# Margin comments on the single-mode phonon conductivity

**The statement.** A crystal of volume $V$ has phonon modes $\lambda=(\mathbf q,s)$ with frequency $\omega_\lambda>0$, group velocity $\mathbf v_\lambda=\nabla_{\mathbf q}\omega_\lambda$ and mean occupation $n_\lambda$. To first order in $\nabla T$, the steady Peierls-Boltzmann equation is

$$\mathbf v_\lambda\cdot\nabla T\,\frac{\partial n^0_\lambda}{\partial T}=\left(\frac{\partial n_\lambda}{\partial t}\right)_{\rm coll}.$$

With the collision term $-(n_\lambda-n^0_\lambda)/\tau_\lambda$ it gives

$$\kappa_{ab}=\frac1V\sum_\lambda C_\lambda v_{\lambda a}v_{\lambda b}\tau_\lambda,\qquad C_\lambda=k_B\frac{x_\lambda^2e^{x_\lambda}}{(e^{x_\lambda}-1)^2},\qquad x_\lambda=\frac{\hbar\omega_\lambda}{k_BT}.$$

**Conventions.** The conductivity is defined by $J_a=-\sum_b\kappa_{ab}\,\partial_bT$, where $\mathbf J$ is heat per area and time. The local equilibrium occupation is $n^0=1/(e^x-1)$, taken at the local temperature. Each running wave counts as one mode, so $\mathbf q$ and $-\mathbf q$ both appear in the sum.

**The pairing used below.** Time-reversal symmetry gives $\omega_s(-\mathbf q)=\omega_s(\mathbf q)$, hence $\mathbf v_s(-\mathbf q)=-\mathbf v_s(\mathbf q)$. The relaxation times are taken to obey $\tau_s(-\mathbf q)=\tau_s(\mathbf q)$. No inversion centre is required, so the argument covers zinc blende.

## First route: expand the transport equation

**Where the equation starts.** In a homogeneous crystal with frequencies independent of position, no force term changes $\mathbf q$ between collisions. The occupation then obeys

$$\frac{\partial n_\lambda}{\partial t}+\mathbf v_\lambda\cdot\nabla n_\lambda=\left(\frac{\partial n_\lambda}{\partial t}\right)_{\rm coll}.$$

In the steady state the first term is zero.

**"To first order": what is being counted.** Take a uniform gradient and write $n_\lambda=n^0_\lambda(T(\mathbf r))+n^1_\lambda+\dots$, with $n^1_\lambda$ linear in $\nabla T$. At order zero there is no drift term, and collisions leave the Bose-Einstein occupation unchanged. At first order the drift term is

$$\mathbf v_\lambda\cdot\nabla n^0_\lambda=\mathbf v_\lambda\cdot\nabla T\,\frac{\partial n^0_\lambda}{\partial T}.$$

**Why $\mathbf v\cdot\nabla n^1$ drops out.** The coefficient of $\nabla T$ in $n^1$ depends on position through $T(\mathbf r)$. Its gradient therefore brings a second factor $\nabla T$. The term $\mathbf v\cdot\nabla n^1$ is of second order, and the linearised equation follows.

**What "single-mode" does to the collision term.** The collision term, linearised about $n^0$, has the form

$$\left(\frac{\partial n_\lambda}{\partial t}\right)_{\rm coll}=-\sum_{\lambda'}L_{\lambda\lambda'}n^1_{\lambda'}.$$

If one mode is displaced while all others stay at equilibrium, its occupation decays at the rate $L_{\lambda\lambda}=1/\tau_\lambda$. The single-mode approximation keeps these diagonal entries and sets the others to zero.

**Solving for the deviation.** The equation is now algebraic:

$$n^1_\lambda=-\tau_\lambda\,\mathbf v_\lambda\cdot\nabla T\,\frac{\partial n^0_\lambda}{\partial T}.$$

**Reading the minus sign.** To first order this is the same as

$$n_\lambda=n^0_\lambda\bigl(T-\tau_\lambda\mathbf v_\lambda\cdot\nabla T\bigr).$$

A mode moving towards higher $T$ carries the occupation of a colder place, one mean path $\tau_\lambda\mathbf v_\lambda$ behind it. A mode moving the other way carries the occupation of a warmer place.

**Is $T(\mathbf r)$ still the temperature?** The deviation $n^1$ is odd under $\mathbf q\to-\mathbf q$, because $\mathbf v$ is odd while $\omega$ and $\tau$ are even. Therefore

$$\sum_\lambda\hbar\omega_\lambda n^1_\lambda=0,\qquad \sum_\lambda\frac{\hbar\omega_\lambda n^1_\lambda}{\tau_\lambda}=0.$$

The first sum shows that $n^0(T(\mathbf r))$ accounts for the whole energy density to this order. The second shows that the relaxation term neither creates nor removes energy for this deviation.

**From deviation to heat flux.** Each quantum carries $\hbar\omega_\lambda$ at velocity $\mathbf v_\lambda$, so

$$J_a=\frac1V\sum_\lambda\hbar\omega_\lambda v_{\lambda a}n_\lambda .$$

The part with $n^0$ cancels between $\mathbf q$ and $-\mathbf q$. The part with $n^1$ gives

$$J_a=-\sum_b\left[\frac1V\sum_\lambda\hbar\omega_\lambda\frac{\partial n^0_\lambda}{\partial T}v_{\lambda a}v_{\lambda b}\tau_\lambda\right]\partial_bT .$$

The bracket is $\kappa_{ab}$, with $C_\lambda=\hbar\omega_\lambda\,\partial n^0_\lambda/\partial T$.

**The derivative written out.** At fixed $\omega$, $\partial x/\partial T=-x/T$ and $\partial n^0/\partial x=-e^x/(e^x-1)^2$. Since $\hbar\omega/T=k_Bx$,

$$C=\hbar\omega\,\frac xT\,\frac{e^x}{(e^x-1)^2}=k_B\frac{x^2e^x}{(e^x-1)^2}=k_B\frac{x^2}{4\sinh^2(x/2)} .$$

This completes the first route.

## Second route: let equilibrium fluctuate

**No gradient is applied.** The crystal is now in equilibrium at uniform $T$. The Green-Kubo theorem gives the linear conductivity from the spontaneous heat flux, averaged over the volume:

$$\kappa_{ab}=\frac{V}{k_BT^2}\int_0^\infty\langle J_a(t)J_b(0)\rangle\,dt .$$

Its conditions are a stationary equilibrium state, zero mean flux, a correlation that decays fast enough to be integrated, and the limit $V\to\infty$ taken before the upper time limit goes to infinity.

**Why an ordinary correlation suffices here.** Kubo's quantum formula also averages one flux over imaginary time. Use the harmonic Hamiltonian in that average, and take the flux that is diagonal in the mode occupations. The two commute, so the imaginary-time evolution leaves the flux unchanged and the ordinary correlation remains.

**The fluctuating flux.** With $\delta n_\lambda=n_\lambda-n^0_\lambda$, where $n_\lambda$ now denotes the fluctuating occupation,

$$J_a(t)=\frac1V\sum_\lambda\hbar\omega_\lambda v_{\lambda a}\,\delta n_\lambda(t).$$

The equilibrium occupations have been subtracted without changing the flux, because their contributions cancel in pairs.

**The variance, from the weights.** In the canonical ensemble a harmonic mode holds $m$ quanta with probability $(1-z)z^m$, where $z=e^{-x}$. The geometric series and its derivatives give

$$\langle m\rangle=\frac z{1-z}=n^0,\qquad \langle m(m-1)\rangle=\frac{2z^2}{(1-z)^2}=2(n^0)^2 .$$

Hence

$$\langle\delta n^2\rangle=2(n^0)^2+n^0-(n^0)^2=n^0(n^0+1).$$

Different harmonic modes are independent, so their equal-time covariance is zero.

**The decay in time.** Let the mean of a fluctuation, given its initial value, relax as $e^{-t/\tau_\lambda}$ without exciting other modes. Multiplying by the initial fluctuation and averaging gives

$$\langle\delta n_\lambda(t)\,\delta n_{\lambda'}(0)\rangle=\delta_{\lambda\lambda'}\,n^0_\lambda(n^0_\lambda+1)\,e^{-t/\tau_\lambda},\qquad t\ge0 .$$

**Putting the pieces together.** The double sum in the flux correlation collapses to a single one:

$$\langle J_a(t)J_b(0)\rangle=\frac1{V^2}\sum_\lambda(\hbar\omega_\lambda)^2v_{\lambda a}v_{\lambda b}\,n^0_\lambda(n^0_\lambda+1)\,e^{-t/\tau_\lambda}.$$

The time integral of each exponential is $\tau_\lambda$, so

$$\kappa_{ab}=\frac1V\sum_\lambda\frac{(\hbar\omega_\lambda)^2}{k_BT^2}\,n^0_\lambda(n^0_\lambda+1)\,v_{\lambda a}v_{\lambda b}\tau_\lambda .$$

Since $(\hbar\omega)^2/(k_BT^2)=k_Bx^2$ and $n^0(n^0+1)=e^x/(e^x-1)^2$, the factor before the velocities is $C_\lambda$. The second route ends at the same conductivity.

**Where the two routes meet.** The first obtains $C$ from the slope of the mean occupation, the second from its variance. They agree through

$$k_BT^2\,\frac{\partial n^0}{\partial T}=\hbar\omega\,n^0(n^0+1).$$

## What each route assumes

**Both routes.** The modes have fixed frequencies and well-defined group velocities. The heat flux is diagonal in the modes. Each occupation relaxes independently with a finite $\tau_\lambda$, equal for $\mathbf q$ and $-\mathbf q$.

**The first route.** An occupation $n_\lambda(\mathbf r)$ can be assigned locally, the state is steady, and terms beyond first order in $\nabla T$ are dropped. Collisions have the local Bose-Einstein occupation as a stationary state.

**The second route.** The conditions of the Green-Kubo theorem hold. Equal-time fluctuations are those of independent harmonic modes, and the mean regression of a fluctuation follows the same $\tau_\lambda$ as an imposed deviation. A local temperature field is not needed in the calculation.

**A shared weak point, and why it does no harm here.** Energy-conserving collisions require $\sum_\lambda\hbar\omega_\lambda L_{\lambda\lambda'}=0$ for every $\lambda'$. A diagonal $L$ with positive entries violates this. In the first route the deviation is odd in $\mathbf q$, so its energy sums vanish. In the second, the covariance of flux and energy is

$$\langle J_aE\rangle=\frac1V\sum_\lambda(\hbar\omega_\lambda)^2v_{\lambda a}n^0_\lambda(n^0_\lambda+1)=0$$

by the same pairing. The flux fluctuation therefore has no component along the conserved energy.

## GaAs at 77 K: what "frozen out" means

**For the optical modes, $C/k_B$ exceeds $n^0$.** Compiled values (Peng Han 2011, temperature not stated) put the TO frequency at 271 cm$^{-1}$ and the LO frequency at 293 cm$^{-1}$. For a wavenumber $\tilde\nu$, $x=hc\tilde\nu/(k_BT)$. At 77 K this gives:

| Mode | $x$ | $n^0$ | $C/k_B$ |
|---|---|---|---|
| TO | 5.06 | 0.00636 | 0.164 |
| LO | 5.47 | 0.00421 | 0.127 |

The identity $C/k_B=x^2n^0(n^0+1)$ explains the difference between the last two columns: for TO, the factor $x^2(n^0+1)$ is 25.8.

The heat capacity $C/k_B$ and the occupation $n^0$ of a single mode are plotted on a logarithmic scale against its wavenumber, at a fixed temperature of 77 K. At low wavenumbers $n^0$ is the larger of the two, but it falls faster and the curves cross. At the marked TO and LO frequencies it lies well below $C/k_B$.

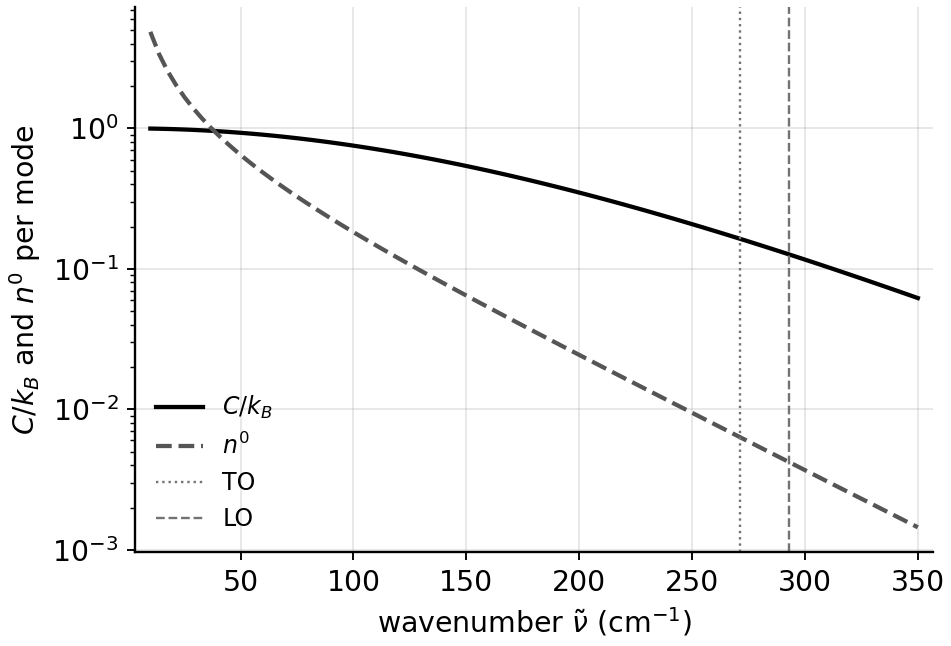

**Frozen out of conduction.** Take a model with flat optical branches at these frequencies. Then $\mathbf v_\lambda=0$, and every optical term in $\kappa_{ab}$ vanishes whatever its $C_\lambda$. The sum runs over acoustic modes.

**An acoustic model to insert.** Let three isotropic acoustic branches have $\omega=vq$ with an assumed speed $v=$ 3000 m/s and an assumed constant relaxation time $\tau=$ 50 ps. The assumed density of primitive cells is $N=$ 2 × 10²² cm$^{-3}$. Counting $N$ modes per volume in each branch fixes the cutoff $q_D=(6\pi^2N)^{1/3}$, so $x_D=\hbar vq_D/(k_BT)=$ 3.15.

**From mode sum to integral.** For each branch, $V^{-1}\sum_{\mathbf q}$ becomes $\int d^3q/(2\pi)^3$. The angular average of $v_av_b$ is $v^2\delta_{ab}/3$, and the three branches cancel the factor 3. With $q=k_BTx/(\hbar v)$,

$$\kappa=\frac{k_B^4T^3\tau}{2\pi^2\hbar^3v}\int_0^{x_D}\frac{x^4e^x}{(e^x-1)^2}\,dx .$$

The result is 79.3 W/(m K). It belongs to the model, since $v$, $\tau$ and $N$ are assumed.

**Storage against transport.** The acoustic heat capacity per volume is $C_{\rm ac}=3\kappa/(v^2\tau)$. Two TO modes and one LO mode per cell add $Nk_B(2C_{\rm TO}+C_{\rm LO})/k_B$, which is 0.238 times $C_{\rm ac}$ in this model. These modes store heat but do not conduct it.

**Checking the first-order step.** From the solution for $n^1$,

$$\frac{|n^1|}{n^0}\le\frac{v\tau|\nabla T|}{T}\,\frac{x}{1-e^{-x}} .$$

The last factor increases with $x$, because $e^x>1+x$, so the largest bound is at $x_D$. For a gradient of 10000 K/cm it is 0.00641. The corresponding heat flux has magnitude $\kappa|\nabla T|=$ 7930 W/cm$^2$.